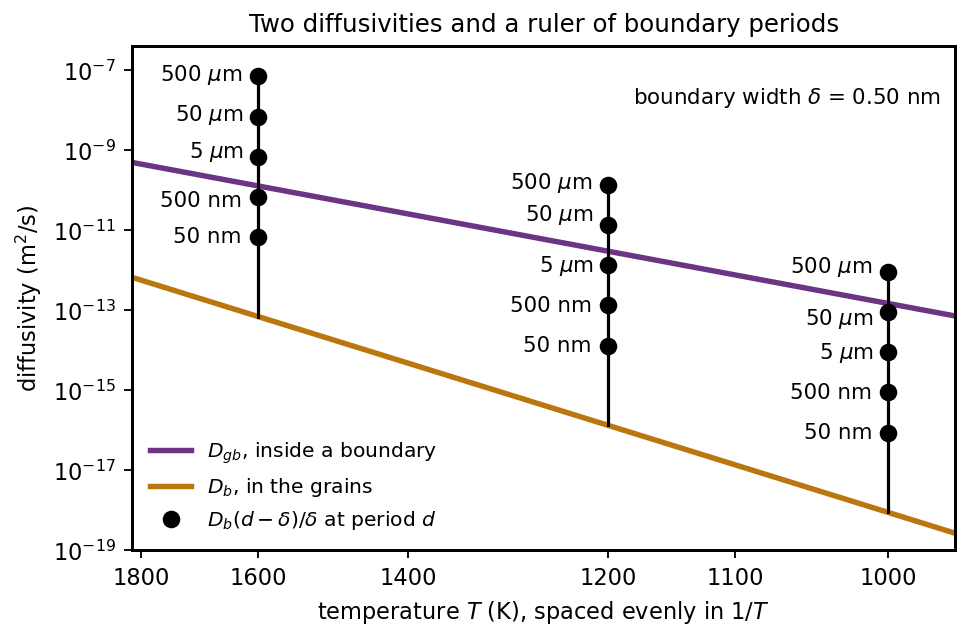

Suppose you want to measure how fast atoms diffuse through the grains of a solid, but only polycrystals are available. Your method gives the mean square depth reached by a tracer, not the shape of its profile, so it cannot separate the part played by the grains from that of the boundaries. How coarse must the grains be for the boundaries not to matter?

Take flat boundaries of width $\delta$, repeated with period $d$ and running along the direction of diffusion. A tracer that does not segregate starts as a thin, uniform layer. Its mean square depth after time $t$ is $2D_{\rm eff}t$, where

$$D_{\rm eff}=\frac{d-\delta}{d}\,D_{\rm b}+\frac{\delta}{d}\,D_{\rm gb}.$$

Here $D_{\rm b}$ is the diffusivity in the grains and $D_{\rm gb}$ that inside a boundary. The two terms are equal when $D_{\rm gb}=D_{\rm b}(d-\delta)/\delta$, and the black dots mark the right-hand side of this condition. Each vertical line is therefore a ruler for $d$: where the purple line cuts it, grains and boundaries contribute equally. At a dot above the purple line the grains contribute more; at a dot below it, the boundaries do.

Now set a tolerance: the boundary term may be at most a tenth of the grain term. Neighbouring dots are a factor of ten apart, so the required period lies one dot spacing above the crossing. At 1600 K, a period of roughly 10 µm is enough.

The measurement, however, is to run from 1600 K down to 1000 K. Follow the crossing from ruler to ruler: it climbs towards larger periods as the solid cools. Diffusion in the grains has the higher activation energy (250 against 150 kJ/mol in this model, with equal prefactors), so cooling slows it more. The coldest run thus sets the grain size. On the 1000 K ruler the crossing lies about a fifth of a dot spacing above the nearest dot. Multiply that dot's period by $10^{0.2}\approx1.6$, then by ten for the tolerance, and the specification is $d\approx0.8$ mm, beyond the top of the ruler.

If the coarsest sample you can make has $d=500$ µm, choose the temperature instead. The top dot must stand at least one dot spacing above the purple line. Its lead is about 0.8 spacings at 1000 K and 1.65 at 1200 K, and it changes linearly along this axis, because both diffusivities follow Arrhenius laws. The lead reaches one spacing about a quarter of the way from the 1000 K ruler to the 1200 K ruler, near 1040 K. Stop the series there.

The lines describe a model, not a particular material, but the procedure carries over to any pair of measured Arrhenius lines: find the crossing at the temperature where the boundaries have their greatest advantage, then move up the ruler by the factor your tolerance demands.